Expectation value of Ŝ² for an unrestricted determinant

Premises and conventions

P1. Spin is measured in units of ħ. The one-electron spin functions α and β are orthonormal, with ŝzα = α/2, ŝzβ = −β/2, ŝ₊β = α and ŝ₊α = 0. The total spin components Ŝx, Ŝy, Ŝz are sums of the one-electron components over all N electrons. They are Hermitian and obey [Ŝx, Ŝy] = iŜz. The ladder operators are Ŝ₊ = Ŝx + iŜy and Ŝ₋ = Ŝx − iŜy, so Ŝ₋ is the adjoint of Ŝ₊.

P2. The symbol |χ₁, χ₂, …| denotes the Slater determinant of N spin orbitals, including the factor 1/√(N!). It is linear in each spin orbital and vanishes if two of them are equal. By the overlap theorem for determinants, the scalar product of |χ₁, χ₂, …| and |χ′₁, χ′₂, …| is the determinant of the matrix ⟨χₖ|χ′ₗ⟩, whether or not the spin orbitals are orthonormal.

P3. The unrestricted determinant is

Φ = |a₁α, a₂α, …, b₁β, b₂β, …|,

with Nα spatial orbitals aᵢ and Nβ spatial orbitals bⱼ, and N = Nα + Nβ. Each spin orbital has spin α or β along one common z axis, whose direction is chosen so that Nα ≥ Nβ. The aᵢ are orthonormal among themselves and span the "α space". The bⱼ are orthonormal among themselves and span the "β space". The orbitals may be complex, and no condition is placed on the Nα × Nβ matrix of spatial overlaps

Δᵢⱼ = ⟨aᵢ|bⱼ⟩.

Since ⟨α|β⟩ = 0, the N spin orbitals are orthonormal for any Δ, and P2 gives ⟨Φ|Φ⟩ = 1. Steps 1 to 7 use P1 to P3 and no variational condition, so they hold for every determinant of this form.

Step 1. Action of a one-electron sum

Let Ô = Σₖ ô(k), where ô(k) acts on electron k. This sum is symmetric in the electrons and therefore commutes with the antisymmetriser that turns a product of spin orbitals into a determinant. On the product it acts on one factor at a time. Hence

Ô|χ₁, χ₂, …| = |ôχ₁, χ₂, …| + |χ₁, ôχ₂, …| + … .   (1)

For ô = ŝz each α spin orbital contributes Φ/2 and each β spin orbital contributes −Φ/2. Thus Φ is an eigenfunction of Ŝz:

ŜzΦ = SzΦ,   Sz = (Nα − Nβ)/2 ≥ 0.   (2)

Step 2. Reduction to a norm

The commutator in P1 gives

Ŝ₋Ŝ₊ = Ŝx² + Ŝy² + i[Ŝx, Ŝy] = Ŝx² + Ŝy² − Ŝz.

Inserting this in Ŝ² = Ŝx² + Ŝy² + Ŝz² yields

Ŝ² = Ŝz(Ŝz + 1) + Ŝ₋Ŝ₊.   (3)

Take the expectation value in Φ. The first term follows from (2). The second is a squared norm, because Ŝ₋ is the adjoint of Ŝ₊:

⟨Ŝ²⟩ = Sz(Sz + 1) + ⟨Ŝ₊Φ|Ŝ₊Φ⟩.   (4)

Step 3. The raised function

Apply (1) with ô = ŝ₊. The terms in which ŝ₊ meets an α spin orbital vanish, and each bⱼβ in turn becomes bⱼα:

Ŝ₊Φ = Σⱼ Φⱼ,   (5)

where Φⱼ is Φ with bⱼβ replaced by bⱼα in the same position, and j runs from 1 to Nβ.

Split bⱼ into its projection on the α space and a remainder:

bⱼ = Σᵢ aᵢΔᵢⱼ + rⱼ.

The scalar product with any aₖ gives ⟨aₖ|rⱼ⟩ = Δₖⱼ − Δₖⱼ = 0. The two parts are therefore orthogonal, and the normalisation of bⱼ gives

⟨rⱼ|rⱼ⟩ = 1 − Σᵢ |Δᵢⱼ|².   (6)

Insert the split into Φⱼ and use linearity. Each term with aᵢα in position j contains that spin orbital twice and vanishes. Consequently Φⱼ equals Φ with bⱼβ replaced by rⱼα.

Step 4. Scalar products of the Φⱼ

For j ≠ k, the determinant Φₖ still contains bⱼβ. This spin orbital is orthogonal to every spin orbital of Φⱼ: to those of spin α by spin, and to the remaining bₗβ, with l ≠ j, by P3. One column of the overlap matrix is zero, so ⟨Φⱼ|Φₖ⟩ = 0.

For j = k, the spin orbitals of Φⱼ are mutually orthogonal, since rⱼ is orthogonal to all aᵢ. The overlap matrix is diagonal, with one entry ⟨rⱼ|rⱼ⟩ and all others equal to 1. Hence ⟨Φⱼ|Φⱼ⟩ = ⟨rⱼ|rⱼ⟩.

With (5) and (6), these two results give

⟨Ŝ₊Φ|Ŝ₊Φ⟩ = Σⱼ ⟨rⱼ|rⱼ⟩ = Nβ − Σᵢⱼ |Δᵢⱼ|².   (7)

Step 5. The expectation value

Substitution of (7) in (4) gives the first form of the result:

⟨Ŝ²⟩ = Sz(Sz + 1) + Nβ − Σᵢⱼ |⟨aᵢ|bⱼ⟩|².   (8)

The excess over Sz(Sz + 1) is called the spin contamination. By (7) it is the summed squared norm of those parts of the β orbitals that lie outside the α space.

Step 6. Corresponding orbitals

By the singular value decomposition, Δ = WDV†, with W unitary of order Nα and V unitary of order Nβ. Because Nα ≥ Nβ, the rectangular matrix D has Nβ diagonal entries dₗ ≥ 0, and its other entries are zero. Define

a′ₖ = Σᵢ aᵢWᵢₖ,   b′ₗ = Σⱼ bⱼVⱼₗ.

Each new set is orthonormal and spans the same space as the old one. The determinant is multiplied by det W · det V, a phase factor that leaves expectation values unchanged. The new overlaps are

⟨a′ₖ|b′ₗ⟩ = (W†ΔV)ₖₗ = dₗδₖₗ.

The orbitals thus form Nβ pairs with overlaps dₗ, and the remaining Nα − Nβ orbitals a′ₖ are orthogonal to the β space. The invariance of the trace under unitary transformations gives

Σᵢⱼ |Δᵢⱼ|² = tr(Δ†Δ) = tr(VD†DV†) = Σₗ dₗ².

Writing Nβ as a sum of Nβ ones turns (8) into the second form:

⟨Ŝ²⟩ = Sz(Sz + 1) + Σₗ (1 − dₗ²),   l = 1, …, Nβ.   (9)

Step 7. Bounds and the case of equality

Each dₗ is the overlap of two normalised functions, so the Cauchy–Schwarz inequality gives 0 ≤ dₗ ≤ 1. Every term of the sum in (9) then lies between 0 and 1, and

Sz(Sz + 1) ≤ ⟨Ŝ²⟩ ≤ Sz(Sz + 1) + Nβ.   (10)

By (7), the lower bound is reached if and only if every rⱼ vanishes, that is, if and only if the β space lies within the α space. In that case Ŝ₊Φ = 0, and (3) gives Ŝ²Φ = Sz(Sz + 1)Φ: the determinant is a spin eigenfunction with S = Sz. All dₗ then equal 1, so b′ₗ = a′ₗ, and Φ is, up to a phase, a restricted determinant with Nβ doubly occupied orbitals. By (8), the upper bound is reached if and only if Δ = 0, that is, when the two spaces are orthogonal.

Step 8. The Hubbard dimer

The model has two orthonormal site orbitals L and R. Its one-electron operator is −t(|L⟩⟨R| + |R⟩⟨L|) with t > 0, and two electrons on the same site cost an energy U > 0. Take Nα = Nβ = 1, so that Sz = 0 and Φ = |aα, bβ|. There is a single singular value d = |⟨a|b⟩|, and (9) becomes

⟨Ŝ²⟩ = 1 − d².   (11)

Up to overall phases, the general normalised orbitals are

a = cos(x/2) L + exp(iφ) sin(x/2) R,
b = cos(y/2) L + exp(iψ) sin(y/2) R,

with x and y between 0 and π. The Hamiltonian does not act on spin, so there is no exchange term between the two opposite spins. The probability of finding both electrons on the same site is

cos²(x/2) cos²(y/2) + sin²(x/2) sin²(y/2) = (1 + cos x cos y)/2.

The energy of Φ is therefore

E = −t(sin x cos φ + sin y cos ψ) + (U/2)(1 + cos x cos y).

Since sin x and sin y are non-negative, φ = ψ = 0 minimises E at fixed x and y. With sin² + cos² = 1, the energy can then be rearranged to

E = f(sin x) + f(sin y) + (U/4)(cos x + cos y)²,   f(s) = −ts + Us²/4.

The parabola f has its vertex at s = 2t/U, so its minimum on 0 ≤ s ≤ 1 lies at s₀ = min(1, 2t/U). The choice sin x = s₀ and y = π − x minimises both f terms and makes the non-negative last term zero. It is therefore the global minimum among these determinants, the unrestricted Hartree–Fock solution. Its overlap is

d = cos((x − y)/2) = sin x = s₀,

and its energy is E = 2f(s₀). With (11),

for U ≤ 2t:   d = 1,   E = −2t + U/2,   ⟨Ŝ²⟩ = 0;
for U > 2t:   d = 2t/U,   E = −2t²/U,   ⟨Ŝ²⟩ = 1 − 4t²/U².   (12)

The contamination is continuous at U = 2t and tends to 1, the upper bound in (10), as U/t → ∞.

Step 9. Spin content and the ground state

In the following products the first factor belongs to electron 1 and the second to electron 2. With the singlet spin function σ = (αβ − βα)/√2 and the triplet spin function τ = (αβ + βα)/√2, expansion of the determinant gives

Φ = ½(ab + ba)σ + ½(ab − ba)τ.

The squared norms of ab ± ba are 2(1 ± d²), so the triplet weight is

w = (1 − d²)/2.

The singlet has S(S + 1) = 0 and the triplet has S(S + 1) = 2. Hence ⟨Ŝ²⟩ = 2w = 1 − d², which confirms (11) independently.

The four states with Sz = 0 can also be diagonalised directly. The triplet (LR − RL)τ/√2 has energy 0, and the singlet (LL − RR)σ/√2 has energy U. The singlets (LR + RL)σ/√2 and (LL + RR)σ/√2 have diagonal energies 0 and U and are coupled by −2t. Their secular equation is ε² − Uε − 4t² = 0, with the lower root

E₀ = [U − √(U² + 16t²)]/2 < 0.   (13)

The ground state is thus a singlet for every finite U/t, and the nonzero ⟨Ŝ²⟩ in (12) comes from the restriction to a single determinant.

A kink at U = 2t marks the onset of spin contamination in the curves of ⟨Ŝ²⟩, the overlap d and the triplet weight w against U/t for the unrestricted Hartree–Fock solution of the dimer. Up to this point d = 1 and the determinant is a pure singlet. Beyond it the overlap falls as 2t/U, so that ⟨Ŝ²⟩ rises towards its upper bound 1 and w towards 1/2, an equal mixture of singlet and triplet.

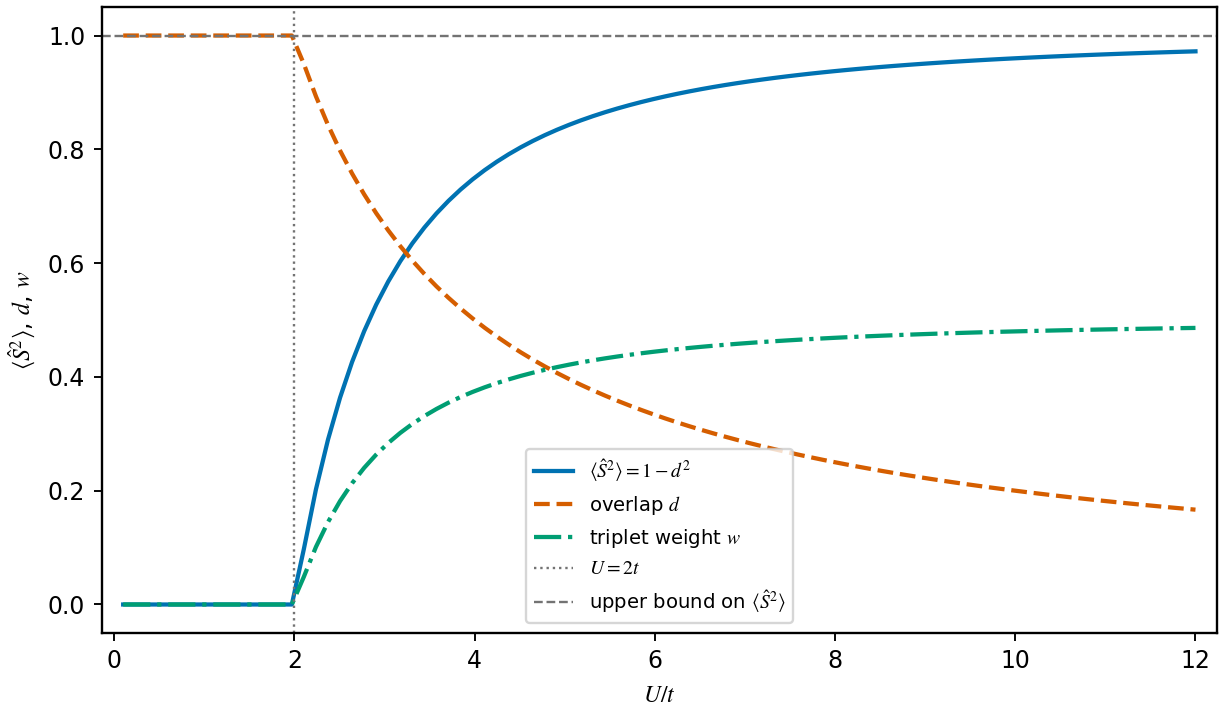

Numerical illustration

Equations (12) and (13) give the following values of the model at the chosen ratios U/t.

U/t     d        ⟨Ŝ²⟩     w        E/t       E₀/t
1       1.000    0    0    -1.500    -1.562
2       1.000    0    0    -1.000    -1.236
3       0.667    0.556    0.278    -0.667    -1.000
4       0.500    0.750    0.375    -0.500    -0.828
8       0.250    0.938    0.469    -0.250    -0.472

At U/t = 4, the solution with the α electron mainly on site L has the orbitals

a = 0.966 L + 0.259 R,   b = 0.259 L + 0.966 R,

whose overlap is d = 0.500. Its energy lies 0.500 t below that of the restricted determinant with a = b = (L + R)/√2, and 0.328 t above the singlet ground state. Its triplet weight is 0.375, and its spin expectation value is ⟨Ŝ²⟩ = 1 − d² = 0.750.